Dear colleague,

A hard read gives the decoder one bit per cell and no reliability. The question is how large the raw error $p$ may be if Gallager's decoder A is to drive its message errors to zero. I derive the recursion for the message error, then the threshold for your rate-0.8 code, and end with a four-bit NAND model.

**Premises**

1. Each read bit is wrong with probability $p$, $0<p<1/2$, independently of the other bits and of the stored codeword.
2. The code is drawn from the regular $(v,c)$ ensemble with $v\ge 3$, $c\ge 2$. Each of $n$ variable nodes has $v$ sockets, each check node has $c$, and the two sets of sockets are joined by a uniformly random matching. Counting edges gives $nv/c$ checks, hence the design rate $1-v/c$, which is $4/5$ for $(5,25)$.
3. Every variable first sends its read bit. A check then sends along each edge the modulo-2 sum of the $c-1$ messages on its other edges. A variable sends along each edge its read bit, unless the $v-1$ check messages on its other edges all equal the opposite value; then it sends that value.
4. The number of rounds $\ell$ is fixed while $n\to\infty$.

Let $x_\ell$ be the limiting probability that a variable-to-check message is wrong after $\ell$ rounds, so $x_0=p$.

**Why the messages are independent**

A message after $\ell$ rounds depends on a neighbourhood of bounded depth. Let $K$, independent of $n$, bound both its number of edges and the number of sockets on its nodes. Reveal the edges one at a time. Each new edge ends at a uniformly random free socket, among at least $nv-K$, and at most $K$ of these belong to nodes already seen. The probability of any repeated node is therefore at most $K^2/(nv-K)$, which tends to zero. The neighbourhood is a tree with probability tending to one, and on a tree the messages entering a node from different branches depend on disjoint sets of read bits. They are independent.

The stored codeword drops out too. Call a message's error $e=1$ if it differs from the true bit of the variable on its edge, and $e=0$ otherwise. The true bits at a check sum to zero modulo 2, so the outgoing error is the modulo-2 sum of the incoming errors. The variable rule is unchanged when all its bits are complemented. Errors thus evolve identically for every codeword.

**The check step**

Let $c-1$ independent incoming errors each equal 1 with probability $x$. The outgoing error $e$ satisfies
$$\langle(-1)^e\rangle=\prod_{i=1}^{c-1}\langle(-1)^{e_i}\rangle=(1-2x)^{c-1}\equiv y .$$
Since $\langle(-1)^e\rangle=1-2\Pr(e=1)$, a check message is wrong with probability
$$b(x)=\frac{1-y}{2},$$
and right with probability $1-b=(1+y)/2$.

**The variable step**

There are two disjoint ways to send a wrong message:

- The read bit is wrong, and the $v-1$ check messages are not all right. This has probability $p\,[1-(1-b)^{v-1}]$.
- The read bit is right, and the $v-1$ check messages are all wrong. This has probability $(1-p)\,b^{v-1}$.

Their sum is the density evolution, $x_{\ell+1}=f(p,x_\ell)$ with
$$f(p,x)=p-p\left(\frac{1+y}{2}\right)^{v-1}+(1-p)\left(\frac{1-y}{2}\right)^{v-1},\qquad y=(1-2x)^{c-1}.$$

**What the threshold means**

For $0\le x\le 1/2$ we have $0\le b\le 1/2$, and $b$ does not decrease with $x$. Moreover
$$\frac{\partial f}{\partial b}=(v-1)\left[p(1-b)^{v-2}+(1-p)b^{v-2}\right]\ge 0,$$
$$\frac{\partial f}{\partial p}=1-(1-b)^{v-1}-b^{v-1}\ge 1-(1-b)-b=0 .$$
At $b=1/2$, $f=p+(1-2p)2^{-(v-1)}\le p+(1-2p)/4\le 1/2$, so the iteration stays in $[0,1/2]$. By induction, each $x_\ell$ is nondecreasing in $p$. If one $p$ leads to $x_\ell\to0$, so does every smaller one. The threshold $p^*$ is the supremum of these successful values.

Success has a simple criterion: $x_\ell\to 0$ if and only if $f(p,x)<x$ for all $0<x\le p$.

- If the inequality holds, the sequence decreases from $p$. Its limit is a fixed point by continuity, and zero is the only fixed point in $[0,p]$.
- If instead $f(p,s)\ge s$ for some $0<s\le p$, then $x_0\ge s$, and $x_\ell\ge s$ implies $x_{\ell+1}=f(p,x_\ell)\ge f(p,s)\ge s$. The error never falls below $s$.

**An upper bound from small errors**

For small $x$, $b=(c-1)x+O(x^2)$. Because $v\ge3$, the term $b^{v-1}$ is at least quadratic, and
$$f(p,x)=\kappa p\,x+O(x^2),\qquad \kappa=(v-1)(c-1).$$
If $\kappa p>1$, then $f(p,x)>x$ for small positive $x$, and the criterion fails. Hence $p^*\le 1/\kappa$.

**The bound is reached for (5,25)**

Here $\kappa=4\cdot 24=$ 96. Expanding $(1-b)^4$ gives
$$f=p(4b-6b^2+4b^3-b^4)+(1-p)b^4=4pb-p\,b^2G,$$
$$G(p,b)=6-4b-\left(\frac1p-2\right)b^2 .$$
Bernoulli's inequality, $(1-2x)^{24}\ge 1-48x$, gives $b\le 24x$. So wherever $G>0$ and $x>0$,
$$f(p,x)<4pb\le\kappa p\,x. \qquad (1)$$

Now set $p=1/\kappa$. Since $G$ decreases with $b$, its smallest value on $0<x\le p$ occurs at $x=p$. There $b=$ 0.198 and $G=$ 1.51, which is positive. Inequality (1) then reads $f(p,x)<x$ throughout the required interval, and the criterion is met. Therefore
$$p^*=\frac{1}{(v-1)(c-1)}=\frac{1}{4\cdot 24}\quad\text{for }(v,c)=(5,25),$$
or $p^*=$ 0.0104. The decoder succeeds at this value itself, so here the supremum is also the largest successful $p$.

Only the curve for a read error above the threshold crosses the line $f(p,x)=x$, and there the message error stops falling. The figure shows the factor $f(p,x)/x$ by which one round changes the message error of the $(5,25)$ ensemble, with $p$ held fixed along each curve. At $p=p^*$ the curve approaches the line only as $x\to0$, and for the smaller $p$ it stays well below.

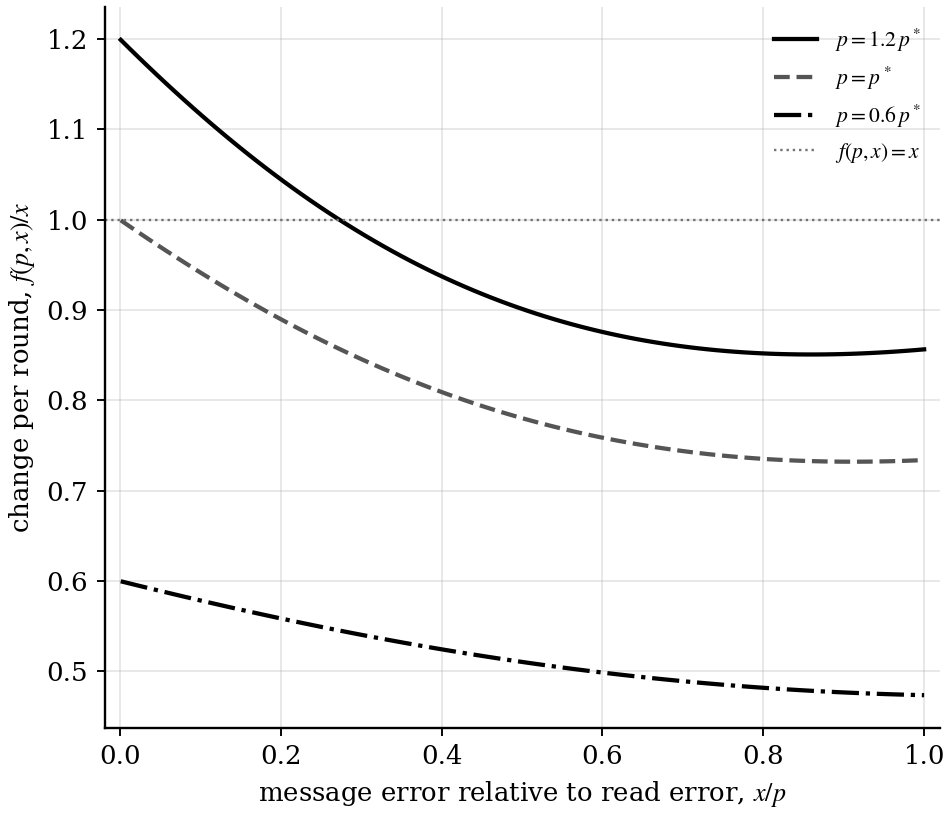

Inequality (1) also gives a speed. If $\kappa p<1$ and $G(p,b(p))>0$, the errors start at $p$ and decrease, so (1) applies in every round and
$$x_\ell\le p\,(\kappa p)^\ell. \qquad (2)$$

**Illustration: one page of a four-bit NAND model**

Take a model cell with sixteen levels, each labelled by a different four-bit word. One codeword occupies one page, one bit per cell, and the bits of the other three pages are uniformly random and independent. Along the levels, let the page bit form runs of lengths 1, 6, 6, 2, 1, starting with 0. Each bit value then occupies eight levels, and there are four boundaries between runs.

Let a cell be misread as each existing neighbouring level with an assumed probability $q=$ 0.01, with no larger jumps and with independent cells. Given the stored page bit, the cell is equally likely to be in any of eight levels. Each of the four boundaries has one level of that bit value beside it, from which the bit flips with probability $q$. For either stored value,
$$p=\frac{4q}{8}=\frac q2,$$
so premise 1 holds with $p=$ 0.00500. The threshold in terms of level misreads is $q^*=2p^*=$ 0.0208, and the model page lies below it.

The recursion gives these message errors:

| round $\ell$ | $x_\ell$ |
|---|---|
| 0 | 0.00500 |
| 1 | 0.00195 |
| 2 | 8.42 × 10⁻⁴ |
| 3 | 3.85 × 10⁻⁴ |
| 4 | 1.81 × 10⁻⁴ |

Here $\kappa p=$ 0.480 and $G(p,b(p))=$ 3.30, so (2) applies. For a target message error $x_t=$ 10⁻¹², it suffices that
$$\ell\ge\frac{\ln(p/x_t)}{\ln[1/(\kappa p)]}.$$
The right-hand side is 30.4, so 31 rounds suffice. Direct iteration for that many rounds gives a message error of 4.38 × 10⁻¹³, below the target. This is the ensemble value in the limit of premise 4, for the assumed misread probability.